# Renner coupling and orbital quenching from six levels of a ²Π cation

## Data

I consider a model linear triatomic cation of the CS₂⁺ type in a $^2\Pi$ state, with spin–orbit coupling much stronger than Renner coupling. The term values below are made up for this exercise and rounded as data are, so what I infer belongs to the model and not to the real ion. They share an arbitrary zero, and each has an independent standard error $\sigma$ = 0.1 cm⁻¹, rounding included.

I take the assignments as given: $v$ is the bending quantum number, and $K$ and $P$ are the axial angular momenta without and with spin, in units of $\hbar$.

| Level | $v$ | $K$ | $\lvert P\rvert$ | Term value (cm⁻¹) |
|---|---|---|---|---|
| $T_1$ | 0 | 1 | 3/2 | 25.3 |
| $T_2$ | 0 | 1 | 1/2 | 461.4 |
| $T_3$ | 1 | 0 | 1/2 | 353.8 |
| $T_4$ | 1 | 0 | 1/2 | 794.8 |
| $T_5$ | 1 | 2 | 5/2 | 355.2 |
| $T_6$ | 1 | 2 | 3/2 | 787.4 |

I want the bending wavenumber $\omega$, the spin–orbit constant $A$, the Renner parameter $\varepsilon$, and the orbital momentum left in the $K=0$ levels. I infer them from $T_1$ to $T_4$ and keep $T_5$ and $T_6$ as a check.

## Forward model

I write energies as wavenumbers, omit rotation, stretching and anharmonicity, and take $A$ independent of geometry. The bend has dimensionless polar coordinates $(q,\phi)$, momentum $p$ and angular momentum $l$. The electronic states $|\pm\rangle$ have $L_z=\hbar\Lambda$ with $\Lambda=\pm1$, and the spin projection is $\Sigma=\pm\tfrac12$. With $g=\varepsilon\omega$ and $a=A\Sigma$,

$$H=\frac{\omega}{2}(p^2+q^2)+\frac g2q^2\left(e^{2i\phi}|-\rangle\langle+|+e^{-2i\phi}|+\rangle\langle-|\right)+a\Lambda .$$

At $A=0$ the two potentials are $\tfrac12\omega(1\pm\varepsilon)q^2$. Both $K=l+\Lambda$ and $\Sigma$ are conserved, and $P=K+\Sigma$. Reversing both leaves the energy unchanged, so I take $K\ge0$. The substitution $|-\rangle\to-|-\rangle$ reverses $g$; the energies therefore cannot give its sign, and I let $g$ and $\varepsilon$ denote magnitudes.

In circular ladder operators $qe^{i\phi}=b_+^\dagger+b_-$, with occupations $(v\pm l)/2$. Put $N=v+1$. Squaring the operator shows that $q^2e^{2i\phi}$ takes the state $(N,\ l=K-1)$ to $N+2$, $N$ and $N-2$ with the respective amplitudes

$$\tfrac12\sqrt{(N+K)(N+K+2)},\qquad \sqrt{N^2-K^2},\qquad \tfrac12\sqrt{(N-K)(N-K-2)} .$$

I assume $gN\ll2\omega-|A|$ and treat the couplings that change $N$ to second order. They shift the $\Lambda=+1$ state by

$$\delta_+=-\frac{g^2}{32}\left[\frac{(N+K)(N+K+2)}{\omega-a}-\frac{(N-K)(N-K-2)}{\omega+a}\right].$$

The shift $\delta_-$ of the $\Lambda=-1$ state follows from $K\to-K$, $a\to-a$. Two coupling steps restore $\Lambda$, so this order adds no off-diagonal term.

**Unique levels.** For $N=K\ge1$ the $\Lambda=-1$ partner would need $l>v$ and does not exist. The energy is $\omega K+a-g^2K(K+1)/[8(\omega-a)]$, and the signed doublet splitting $E(\Sigma=\tfrac12)-E(\Sigma=-\tfrac12)$ is

$$D_K=A\left[1-\frac{\varepsilon^2K(K+1)}{8\,(1-A^2/4\omega^2)}\right].\tag{1}$$

**Non-unique levels.** For $N>K$ both partners exist, and their $2\times2$ block gives

$$E_\pm=\omega N+\frac{\delta_++\delta_-}{2}\pm r,\qquad 2r=\sqrt{(2a+\delta_+-\delta_-)^2+g^2(N^2-K^2)} .\tag{2}$$

By the Hellmann–Feynman theorem, $\langle L_z\rangle=\hbar\,\partial E/\partial a$.

**Short forms.** If in addition $|A|\ll\omega$, then $\delta_\pm\to-\varepsilon^2\omega N(1\pm K)/8$. Their difference changes $(2r)^2$ by terms of order $\varepsilon^2\omega|A|$ and $\varepsilon^4\omega^2$, small beside $g^2(N^2-K^2)$ at fixed $N$ and $K$. Dropping these terms leaves

$$E_\pm=\omega\left(1-\frac{\varepsilon^2}{8}\right)N\pm r,\qquad 2r=\sqrt{A^2+\varepsilon^2\omega^2(N^2-K^2)},$$

$$|\langle L_z\rangle|=\hbar\frac{|A|}{2r},\qquad D_K=A\left[1-\frac{\varepsilon^2K(K+1)}{8}\right].\tag{3}$$

The premise $|A|\gg g$ does not imply $|A|\ll\omega$, so I invert (1) and (2).

## Inversion

Define $u(a)=a-g^2/[4(\omega-a)]$. The two $v=0$ levels lie at $\omega+u(\pm A/2)$. The block with $N=2$, $K=0$ has diagonal elements $2\omega+u(\pm A/2)$ and off-diagonal element $g$. Because the same shifts appear in both, I form three combinations, all free of the arbitrary zero:

$$D=T_1-T_2,\qquad S=T_4-T_3,\qquad B=\tfrac12(T_3+T_4-T_1-T_2).$$

The model gives $D=D_1$, $S^2=D^2+4g^2$ and $B=\omega$. Solving (1) for $A$ to order $\varepsilon^2$, I obtain

$$\omega=B,\qquad g=\tfrac12\sqrt{S^2-D^2},\qquad A=D(1+\eta),\tag{4}$$

where $\eta=g^2/M$ and $M=4B^2-D^2$. The data give $D$ = -436.1 cm⁻¹, $S$ = 441.0 cm⁻¹ and $B$ = 330.95 cm⁻¹. The lower $v=0$ level has $|P|=3/2$, which makes $A$ negative.

## Propagation of errors

The coefficient vectors of $D$, $S$ and $B$ in terms of the four term values are mutually orthogonal. The three combinations are thus uncorrelated, with variances $2\sigma^2$, $2\sigma^2$ and $\sigma^2$. I linearise (4), which presupposes $\sigma_g\ll g$. From $dg=(S\,dS-D\,dD)/4g$,

$$\sigma_g=\frac{\sigma\sqrt{2(S^2+D^2)}}{4g}\approx\sigma\frac{|A|}{2g},\qquad \left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2=\left(\frac{\sigma_g}{g}\right)^2+\left(\frac{\sigma}{\omega}\right)^2 .$$

The approximate form holds for $|A|\gg g$. In that limit $g$ enters through the small difference $S-|D|\approx2g^2/|A|$, and the error of a single level is amplified, here by a factor of 6.7.

For $A$ the partial derivatives are

$$A_D=1+\eta-\frac{D^2(1-4\eta)}{2M},\qquad A_S=\frac{DS}{2M},\qquad A_B=-\frac{8DB\eta}{M},$$

and $\sigma_A^2=\sigma^2(2A_D^2+2A_S^2+A_B^2)$.

| Parameter | Value | Standard error |
|---|---|---|
| $\omega$ (cm⁻¹) | 330.95 | 0.10 |
| $A$ (cm⁻¹) | -437.99 | 0.10 |
| $g$ (cm⁻¹) | 32.78 | 0.67 |
| $\varepsilon$ | 0.0990 | 0.0020 |

The result has $|A|/g$ = 13.4, as the setting requires. It also has $|A|/\omega$ = 1.32, which violates the premise of the short forms (3).

## Orbital momentum of the K = 0 pair

The eigenvectors of the $2\times2$ block have weights $(1\pm\rho)/2$, where $\rho=|D|/S$ takes the place of $|A|/2r$ in (3). Its error is $\sigma_\rho=\sigma\sqrt{2(1+\rho^2)}/S$, and I find $\rho$ = 0.9889 ± 0.0005. Differentiating (2) with respect to $a$ gives, for the upper and lower level,

$$\frac{|\langle L_z\rangle|_\pm}{\hbar}=\frac{1+\rho}{2}\,u'\!\left(\pm\frac{|A|}{2}\right)-\frac{1-\rho}{2}\,u'\!\left(\mp\frac{|A|}{2}\right),\qquad u'(a)=1-\frac{g^2}{4(\omega-a)^2}.$$

The quenching $1-|\langle L_z\rangle|/\hbar$ is proportional to $g^2$ at leading order. Holding $A$ and $\omega$ fixed, I assign it the relative error $2\sigma_g/g$. The remaining orbital momentum is then (0.9881 ± 0.0005)$\hbar$ in the lower level and (0.9676 ± 0.0013)$\hbar$ in the upper.

The upper level is quenched more strongly because the $v=3$ state of opposite $\Lambda$ lies $2\omega-|A|$ above it, whereas the corresponding gap for the lower level is $2\omega+|A|$.

The ratio $|A|/\omega$ is varied in the figure, which shows the quenching of both $K=0$ levels at fixed $\varepsilon$ = 0.0990. The lower level stays close to the short form (3), which falls steadily and is the same for both, while the quenching of the upper level passes through a minimum and rises again as the gap $2\omega-|A|$ closes. At the inferred $|A|/\omega$ = 1.32 the upper level is quenched 2.7 times as strongly as the lower; the points there come from the numerical diagonalisation described below.

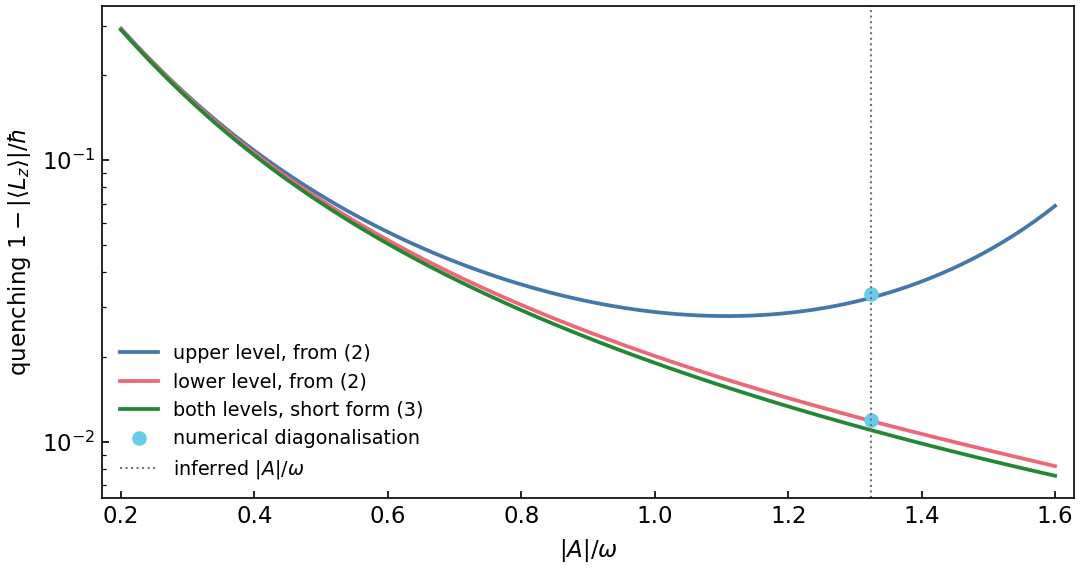

## Checks

**The unused doublet.** Equation (1) implies $D_2=3D-2A$, which predicts -432.32 cm⁻¹. The data give $T_5-T_6$ = -432.2 cm⁻¹. The variance of their difference is

$$\sigma^2\left[2+2(3-2A_D)^2+8A_S^2+4A_B^2\right],$$

corresponding to a standard error of 0.30 cm⁻¹. Prediction and data agree within it.

**The short forms.** Inverting (3) instead gives $S^2-D^2=g^2(4+D^2/2\omega^2)$ to order $\varepsilon^2$, and hence $\varepsilon$ = 0.0898. This is lower than my result by more than four standard errors. The accompanying prediction $D_2=D(1-\varepsilon^2/2)$ = -434.34 cm⁻¹ misses the data by 2.1 cm⁻¹, more than five times the standard error just found.

**Truncation of the perturbation series.** I diagonalise $H$ numerically at the inferred parameters, keeping all states with $N\le K+16$, and feed the resulting levels back into (4). The recovered $\omega$, $A$ and $g$ differ from those put in by 0.02, 0.05 and 0.13 cm⁻¹, each less than its standard error. The same diagonalisation gives orbital momenta of 0.9880$\hbar$ and 0.9666$\hbar$ for the lower and upper $K=0$ level, both within the errors assigned above.